Two hundred labelled dimethylcadmium molecules decompose independently at 800 K, and the survivors are counted at the half-life. The count is repeated over many runs. The thermostat may have one of two faults: the same offset in every run, or a scatter between runs centred on 800 K. The first is sought in the mean count, the second in its variance. The lines follow from binomial statistics and a rough effective activation energy of 2.1 eV; the dot is a stochastic simulation.

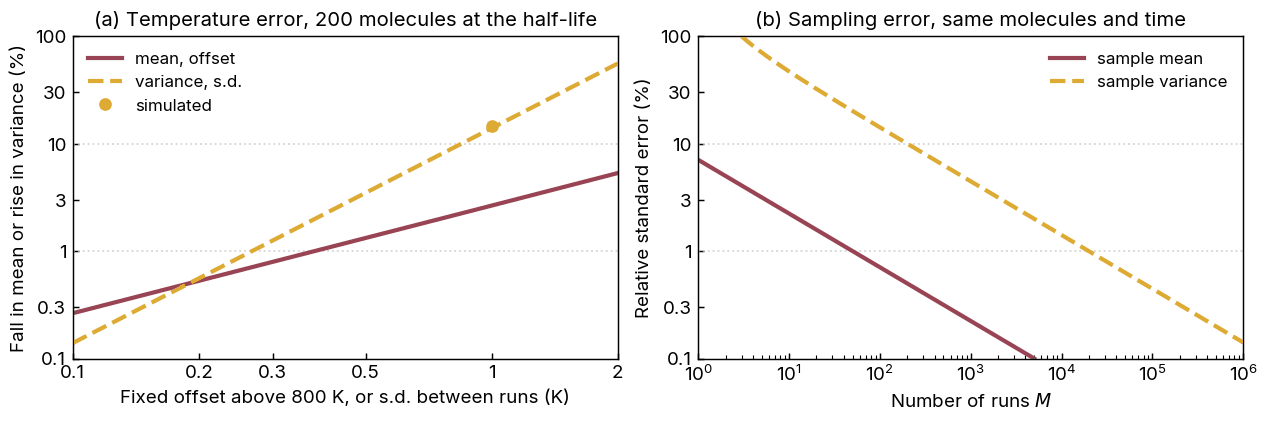

**Exercise.** Treat the fault-free mean and variance as known exactly. Call a fault detectable when the change it causes is twice the fault-free standard error.

1. Estimate how many runs are needed to detect an offset of 0.5 K, and how many to detect a scatter with a standard deviation of 0.5 K.
2. Now let both faults have the size at which the lines in (a) cross. By what factor do the two run numbers differ? Explain this factor through the number of molecules, $N_0$.

**Solution.**

**1.** At 0.5 K in (a), the solid line gives a fall in the mean of about 1.3%, and the dashed line a rise in the variance of about 3.5%. The standard errors may therefore be at most 0.65% and 1.75%. Find these heights in (b), each on its own line, and read down:

- offset: $M\approx120$ runs
- scatter: $M\approx6500$ runs

The scatter causes the larger change, yet needs roughly fifty times as many runs, because a sample variance is so much noisier than a sample mean.

**2.** At the crossing both changes are equal, so both tests need the same standard error: half the height of the crossing. Draw a horizontal line at that level in (b). The distance between the two curves along it is about 2.6 decades, a factor of $10^{2.6}\approx400$.

To explain it, let $m=N_0/2$ be the mean count and $V=N_0/4$ its variance at the half-life. The squared relative standard errors are

$$\frac{V}{m^2M}=\frac{1}{N_0M}\quad\text{(mean)},\qquad \frac{2}{M}\quad\text{(variance, large } V \text{ and } M).$$

For equal precision the run numbers therefore differ by $2N_0=400$. Each molecule added to a run sharpens the relative mean, but hardly improves the relative precision of the variance between runs.

Larger groups nevertheless help to expose scatter. A shared temperature error shifts all molecules of a run together, so the variance it adds grows as $N_0^2$, while the binomial variance grows as $N_0$. The relative rise in (a) is thus proportional to $N_0$. At fixed temperature error, doubling the group halves the runs needed to find an offset, but cuts those needed to find a scatter to a quarter.